# Minimum speed of an acid front in an amplifier-loaded resist

An acid amplifier is a molecule that acid converts into more acid. During the post-exposure bake, acid that diffuses out of an exposed pad therefore meets a supply from which it can reproduce. We derive how fast the edge of the pad then advances. At each **Predict**, write down your answer before reading on.

## 1. Premises

1. **Geometry.** The film is unbounded in its plane and uniform through its thickness. The exposed pad is the stripe $-W\le x\le 0$, so concentrations depend on the coordinate $x$ and the bake time $t$. We follow the edge that starts at $x=0$.
2. **Initial state.** The acid number density $a(x,t)$ starts from the profile $a_i(x)$, equal to $a_0>0$ in the pad and zero outside. The amplifier number density $m(x,t)$ starts from the uniform value $m_0>0$.
3. **Transport.** Acid diffuses with a constant coefficient $D>0$. The amplifier is immobile.
4. **Amplification.** The reaction acid + amplifier → 2 acid proceeds at the rate $kam$ per unit volume, with constant $k>0$. Each event removes one amplifier molecule and adds one acid molecule net.
5. **No loss.** There is no quencher, contaminating base or evaporation to remove acid.
6. **Printed edge.** Acid catalyses deprotection of the polymer without being consumed. The protected fraction $P$ starts at 1 and obeys $P_t=-k_d aP$, with constant $k_d>0$. The edge position $x_e(t)$ is the largest $x$ at which $P\le P_e$, for a fixed threshold $0<P_e<1$. We call this displacement of the edge the blur.

Subscripts $t$ and $x$ denote partial derivatives.

**Predict.** What rate equations do premises 3 to 5 give? What happens if you add them?

Acid diffuses and gains $kam$, while the amplifier loses the same amount where it sits:

$$a_t=Da_{xx}+kam,\qquad m_t=-kam. \tag{1}$$

In the sum the reaction cancels, leaving $(a+m)_t=Da_{xx}$. We consider the solution that is bounded on every finite time interval.

Our main tool is the **comparison principle** for parabolic equations. Define $\mathcal L[v]=v_t-Dv_{xx}-f(v)$, where $f$ is Lipschitz in $v$ over the values taken and may also depend on $x$ and $t$, with a common Lipschitz constant. Suppose that $\mathcal L[v_1]\le\mathcal L[v_2]$ in a region, and that $v_1\le v_2$ at the initial time and on the ends of the region, which may move. Then $v_1\le v_2$ throughout. The principle applies to functions that, after the initial time, are continuous, have a continuous first and a piecewise continuous second derivative in $x$, and grow at most exponentially in $|x|$.

As a first use, take $f(v)=kmv$. Both $a$ and the zero function satisfy $\mathcal L=0$, and $a_i\ge0$. Hence $a\ge0$ at all times.

## 2. Two equations become one

**Predict.** The amplifier at a point responds to the acid that has visited that point. Which single quantity determines both $m$ and $P$?

It is the time integral of the acid density. Define the dimensionless acid dose

$$u(x,t)=k\int_0^t a(x,t')\,dt'. \tag{2}$$

Because $a\ge0$, the dose is non-negative and does not decrease with time at any point. The equations for $m$ and $P$ are first-order equations at fixed $x$, and they integrate to

$$m=m_0e^{-u},\qquad P=e^{-(k_d/k)u}. \tag{3}$$

Thus $0<m\le m_0$, and the edge is the largest $x$ at which $u\ge u_e$, where

$$u_e=\frac{k}{k_d}\ln\frac1{P_e}. \tag{4}$$

**Predict.** Integrate $(a+m)_t=Da_{xx}$ over the bake. Can you express every term through $u$?

Integration from $0$ to $t$ gives

$$a-a_i+m-m_0=\frac Dk\,u_{xx}.$$

Multiply by $k$, then insert $ka=u_t$ and $m=m_0e^{-u}$. The result is

$$u_t=Du_{xx}+r\,(1-e^{-u})+ka_i(x),\qquad r=km_0, \tag{5}$$

with $u=0$ at $t=0$. The immobility of the amplifier made this reduction possible, since it allowed (3) to be integrated point by point.

The reaction term $r(1-e^{-u})$ is increasing and concave, with slope $r$ at $u=0$. The constant $r$ is the growth rate of acid in fresh resist, as (1) shows when $m=m_0$.

## 3. The reference case without amplifier

**Predict.** With $m_0=0$, how does the width of the acid profile grow? Can the edge keep a non-zero speed?

The acid then obeys the diffusion equation. Integrating the Gaussian kernel $(4\pi Dt)^{-1/2}e^{-(x-x')^2/4Dt}$ over the pad gives

$$a_d=\frac{a_0}{2}\left[\operatorname{erfc}\eta-\operatorname{erfc}\eta'\right],\qquad \eta=\frac{x}{2\sqrt{Dt}},\quad \eta'=\frac{x+W}{2\sqrt{Dt}}. \tag{6}$$

Each term is a smoothed step whose gradient is a Gaussian of standard deviation $\sqrt{2Dt}$. The acid profile therefore broadens as $\sqrt t$.

To locate the edge we need the dose, in which $k$ now serves as a scale factor that cancels against the one in $u_e$. Define

$$F(\eta)=(1+2\eta^2)\operatorname{erfc}\eta-\frac{2\eta}{\sqrt\pi}\,e^{-\eta^2}.$$

Its derivative is $dF/d\eta=4\eta\operatorname{erfc}\eta-4e^{-\eta^2}/\sqrt\pi$. Since $\eta_t=-\eta/2t$, we find

$$\frac{\partial}{\partial t}\big[tF(\eta)\big]=F-\frac\eta2\frac{dF}{d\eta}=\operatorname{erfc}\eta .$$

For $x\ge0$ the product $tF$ vanishes as $t\to0$, so the dose without amplifier is

$$u_d=\frac{ka_0t}{2}\left[F(\eta)-F(\eta')\right],\qquad x\ge0. \tag{7}$$

For $\eta\ge0$ we have

$$\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(\eta+s)^2}ds\le e^{-\eta^2},$$

because $(\eta+s)^2\ge\eta^2+s^2$. Hence $a_d\le\tfrac12a_0e^{-x^2/4Dt}$ for $x\ge0$. This bound increases with time, so $u_d\le\tfrac12ka_0t\,e^{-x^2/4Dt}$. Once $ka_0t>2u_e$, the condition $u_d\ge u_e$ requires

$$x_e\le2\sqrt{Dt\,\ln\frac{ka_0t}{2u_e}}\qquad\text{(no amplifier)}. \tag{8}$$

The logarithm enters because the dose keeps accumulating while the profile spreads. Even with it, $x_e/t\to0$.

The reference case also gives a lower bound for the amplified problem. There $a_t-Da_{xx}=kam\ge0$, so comparison with $f=0$ yields $a\ge a_d$. Since $a_d>0$ for $t>0$, **the dose is positive at every point as soon as the bake has begun**.

## 4. The minimum speed of a steady front

**Predict.** Restore the amplifier. Which speed and which length can be formed from $D$ and $r$?

They are $\sqrt{Dr}$ and $\sqrt{D/r}$. To find the numerical factor, consider a steady front $u=U(z)$, with $z=x-ct$ and $c>0$, travelling outside the pad where $a_i=0$. Equation (5) becomes

$$DU''+cU'+r(1-e^{-U})=0, \tag{9}$$

where primes on $U$ denote derivatives with respect to $z$. Ahead of the front lies fresh resist, so $U\to0$ and $a\to0$ as $z\to\infty$. Because $ka=-cU'$, we also have $U'\to0$.

Linearise (9) about $U=0$ and try $U\propto e^{-\lambda z}$:

$$D\lambda^2-c\lambda+r=0,\qquad \lambda=\frac{c\pm\sqrt{c^2-4Dr}}{2D}. \tag{10}$$

**Predict.** What goes wrong if $c^2<4Dr$?

The roots are then complex, with positive real part. By the linearisation theorem for smooth planar systems, the origin of the $(U,U')$ plane is a focus of the full equation (9). Every non-zero trajectory that approaches it spirals around it, so $U$ changes sign. A negative dose contradicts (2). No steady front can therefore move more slowly than

$$c^*=2\sqrt{Dr}=2\sqrt{Dkm_0}. \tag{11}$$

For real $\lambda>0$, equation (10) gives the speed of an exponential tail:

$$c(\lambda)=D\lambda+\frac r\lambda=c^*+\left(\sqrt{D\lambda}-\sqrt{r/\lambda}\right)^2. \tag{12}$$

The diffusion term $D\lambda$ is large for steep tails, and the growth term $r/\lambda$ is large for shallow ones. The square vanishes at $\lambda=1/\ell$, where $\ell=\sqrt{D/r}$, and there the speed takes its minimum $c^*$.

Our pad starts as a step, so we still have to find the speed that it selects. We do this by bounding its edge from both sides.

## 5. The edge stays behind a point moving at $c^*$

**Predict.** Which change to the acid equation removes the nonlinearity and overestimates the acid?

Replace $m$ by $m_0$, as though the amplifier were never used up. Since $m\le m_0$ and $a\ge0$,

$$a_t-Da_{xx}-ra=-ka\,(m_0-m)\le0.$$

Now take $\bar a=a_0e^{-\lambda[x-c(\lambda)t]}$ with any $\lambda>0$. By (12),

$$\bar a_t-D\bar a_{xx}-r\bar a=\left[\lambda c(\lambda)-D\lambda^2-r\right]\bar a=0.$$

At $t=0$ we have $\bar a\ge a_0$ for $x\le0$ and $\bar a>0$ for $x>0$, so $\bar a\ge a_i$. Comparison with $f(v)=rv$ gives $a\le\bar a$ at all times.

**Predict.** Which $\lambda$ should we choose, and which premise leaves us free to choose it?

The initial acid vanishes ahead of the pad, so it lies below $a_0e^{-\lambda x}$ however steep that exponential is. We may therefore take the slowest tail, $\lambda=1/\ell$. With $c^*/\ell=2r$, the definition (2) gives

$$u\le ka_0e^{-x/\ell}\,\frac{e^{2rt}-1}{2r}\le\frac{a_0}{2m_0}\,e^{-(x-c^*t)/\ell}.$$

At the edge $u=u_e$. Taking logarithms, we obtain

$$x_e(t)\le c^*t+\ell\ln\frac{a_0}{2m_0u_e}. \tag{13}$$

The edge stays behind a point that moves at the constant speed $c^*$.

## 6. A small dose travels at any speed below $c^*$

For a lower bound we need a function that stays underneath $u$ while it moves.

**Predict.** The oscillating solutions of Section 4 were rejected because they become negative. Could part of one still be useful?

A single positive arch, cut off at two neighbouring zeros, will serve. Fix any speed $0<c<c^*$. Then $c^2/4D<r$, so we can choose a reduced growth rate $\rho$ with

$$\frac{c^2}{4D}<\rho<r.$$

Define

$$\gamma=\frac{c}{2D},\qquad q=\sqrt{\frac\rho D-\gamma^2}. \tag{14}$$

Choose a starting time $t_0>0$, and let $y=c(t-t_0)-x$ be the distance behind a point that leaves $x=0$ at that time. The arch is

$$\psi=Ae^{\gamma y}\sin qy,\qquad 0\le y\le\frac\pi q,$$

with $A>0$. Since $\psi_t=c\,d\psi/dy$ and $\psi_{xx}=d^2\psi/dy^2$,

$$\psi_t-D\psi_{xx}=Ae^{\gamma y}\left[(c\gamma-D\gamma^2+Dq^2)\sin qy+q\,(c-2D\gamma)\cos qy\right].$$

The choice $c=2D\gamma$ removes the cosine and turns the coefficient of the sine into $D(\gamma^2+q^2)=\rho$. Therefore

$$\psi_t-D\psi_{xx}=\rho\psi. \tag{15}$$

The arch peaks where $\gamma\sin qy+q\cos qy=0$, that is, at $y=d$ with

$$d=\frac1q\left(\pi-\arctan\frac q\gamma\right). \tag{16}$$

Call its peak height $\delta$. We can set this height freely through $A$.

**Predict.** Which two conditions on $\delta$ does the comparison principle need?

The arch must grow no faster than the true reaction allows, and it must start below the true dose. It suffices that

$$r(1-e^{-\delta})\ge\rho\delta,\qquad \delta\le u(x,t_0)\ \text{ for }-\frac\pi q\le x\le0. \tag{17}$$

The first condition holds for small enough $\delta$, because $(1-e^{-\delta})/\delta\to1$ and $\rho<r$. The second also holds for small enough $\delta$, because $u(x,t_0)$ is continuous and positive (Section 3) and so has a positive minimum on this closed interval.

A concave function lies above its chord. The first condition therefore extends to $r(1-e^{-\psi})\ge\rho\psi$ for all $0\le\psi\le\delta$. With $f(v)=r(1-e^{-v})$, equations (15) and (5) now give

$$\mathcal L[\psi]=\rho\psi-r(1-e^{-\psi})\le0\le ka_i=\mathcal L[u].$$

At both moving ends $\psi=0\le u$. Hence $u\ge\psi$ under the arch for all $t\ge t_0$.

The peak carries the dose $\delta$ past one point after another, and the dose at a point never decreases. Thus

$$u(x,t)\ge\delta\qquad\text{for}\quad -d\le x\le c(t-t_0)-d. \tag{18}$$

## 7. The printed edge follows the small dose

The height $\delta$ may lie below the threshold $u_e$, so (18) does not yet locate the edge.

**Predict.** Once the arch has passed a point, does the wait until $u$ reaches $u_e$ have to grow with the distance from the pad?

We can bound the wait by a constant. Wherever $u\ge\delta$, equation (5) gives

$$u_t-Du_{xx}\ge g,\qquad g=r(1-e^{-\delta})>0.$$

Define a wavenumber $p$ and a half-width $R$ by

$$Dp^2=\frac{g}{2u_e},\qquad R=\frac{\pi}{2p}.$$

Take any point $x_1\ge R-d$. By (18), the whole interval $|x-x_1|\le R$ has $u\ge\delta$ from the time $t_1=t_0+(x_1+R+d)/c$ onward. On this interval consider

$$\varphi=2u_e\left[1-e^{-Dp^2(t-t_1)}\right]\cos p(x-x_1).$$

This function vanishes at $t=t_1$ and at both ends. When we differentiate it, the exponentials cancel:

$$\varphi_t-D\varphi_{xx}=2u_eDp^2\cos p(x-x_1)\le g.$$

Comparison with $f=0$ gives $u\ge\varphi$. At the centre, $\varphi$ reaches $u_e$ after the delay

$$\tau=\frac{\ln2}{Dp^2}.$$

So the edge has reached $x_1$ by the time $t=t_1+\tau$. Solving this relation for $x_1$ gives

$$x_e(t)\ge c\,(t-t_0-\tau)-R-d, \tag{19}$$

valid once $c(t-t_0-\tau)\ge2R$. The constants $t_0$, $\tau$, $R$ and $d$ do not depend on $t$.

## 8. The asymptotic speed

**Predict.** Divide (13) and (19) by $t$. What survives in a long bake?

The constant terms drop out, leaving

$$c\le\liminf_{t\to\infty}\frac{x_e}{t}\le\limsup_{t\to\infty}\frac{x_e}{t}\le c^*.$$

This holds for every $c<c^*$, so the two limits coincide:

$$\boxed{\ \lim_{t\to\infty}\frac{x_e(t)}{t}=c^*=2\sqrt{Dkm_0}\ } \tag{20}$$

Under premises 1 to 6, a localised acid region invades unexposed resist at the asymptotic speed $c^*$, the lower limit found for steady fronts. The blur grows in proportion to $t$. Without amplifier, the acid profile broadens as $\sqrt t$ and the edge obeys (8).

**Predict.** Can a weaker exposure or a stricter deprotection threshold reduce the asymptotic speed?

Neither can, since $a_0$, $W$, $k_d$ and $P_e$ are absent from (20). They enter the bounds through the constant offsets. To halve the speed, the product $Dkm_0$ must be divided by four.

## 9. Numerical illustration: long bake of a wide electron-beam pad

An electron beam exposes a pad of width $W$ = 5000 nm, represented by the sharp profile of premise 2. We use a model resist with the following assumed parameters, so the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Acid diffusion coefficient $D$ | 5 nm²/s |
| Amplification constant $k$ | 1 nm³/s |
| Amplifier density $m_0$ | 0.2 nm⁻³ |
| Initial acid density $a_0$ | 0.05 nm⁻³ |
| Deprotection constant $k_d$ | 10 nm³/s |
| Threshold $P_e$ | 0.5 |

The growth rate is $r$ = 0.200 s⁻¹, the decay length is $\ell$ = 5 nm, and the threshold dose is $u_e$ = 0.0693. Equation (20) gives $c^*$ = **2 nm/s**. The constant term in the upper bound (13) is 2.95 nm.

**Predict.** Equation (20) is a limit. How can we get a lower bound at a finite bake time without the delay of Section 7?

We give the arch the height $\delta=u_e$, so that (18) locates the edge directly:

$$x_e(t)\ge c\,(t-t_0)-d. \tag{21}$$

Both conditions in (17) must be checked. The first is met with equality by $\rho=r(1-e^{-u_e})/u_e$, which is 0.193 s⁻¹. We choose the trial speed $c$ = 1.9 nm/s, for which $c^2/4D$ = 0.180 s⁻¹ lies below $\rho$. Equations (14) and (16) give an arch of length $\pi/q$ = 62.3 nm, with $d$ = 57.1 nm. The arch therefore starts inside the pad.

For the second condition, write (6) inside the pad as $a_d=\tfrac12a_0(\operatorname{erf}|\eta|+\operatorname{erf}\eta')$. The two arguments are non-negative and add up to $W/(2\sqrt{Dt})$. The error function is concave for positive argument and vanishes at zero, so the sum of the two error functions is at least the error function of the summed arguments. That lower bound decreases with time, and therefore

$$u(x,t_0)\ge\frac{ka_0t_0}{2}\operatorname{erf}\frac{W}{2\sqrt{Dt_0}}\qquad(-W\le x\le0).$$

With the choice $t_0$ = 3 s the right side is 0.0750, which exceeds $u_e$. Both conditions are met.

The table gives the bounds (21) and (13) on the amplified edge. Its last column is the edge without amplifier, found by solving $u_d=u_e$ with (7).

| Bake time (s) | Amplified edge, at least (nm) | Amplified edge, at most (nm) | Edge without amplifier (nm) |
|---|---|---|---|
| 150 | 222.2 | 302.9 | 71.1 |
| 300 | 507.2 | 602.9 | 113.6 |
| 600 | 1077.2 | 1202.9 | 178.1 |

Without amplifier, the mean speed $x_e/t$ falls from 0.474 nm/s for the shortest bake to 0.297 nm/s for the longest. With amplifier, the mean speed for the longest bake lies between 1.80 and 2.00 nm/s, a range that contains $c^*$. After 600 s the amplified edge has moved at least 6.0 times as far as the edge of the same pad without amplifier.

The bounds (13) and (21) confine the amplified edge between two straight lines, plotted here against the bake time for the assumed parameters and $t_0$ = 3 s. The upper line has the slope $c^*$ = 2 nm/s, and the lower line has the slope of the trial speed, $c$ = 1.9 nm/s. The edge without amplifier, found from (7), slows continually and falls ever further behind both lines in a long bake.

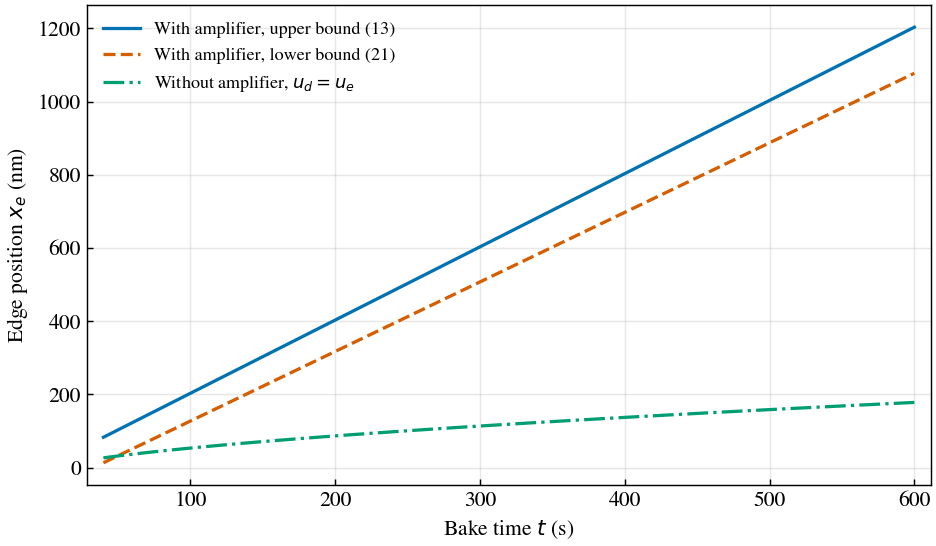

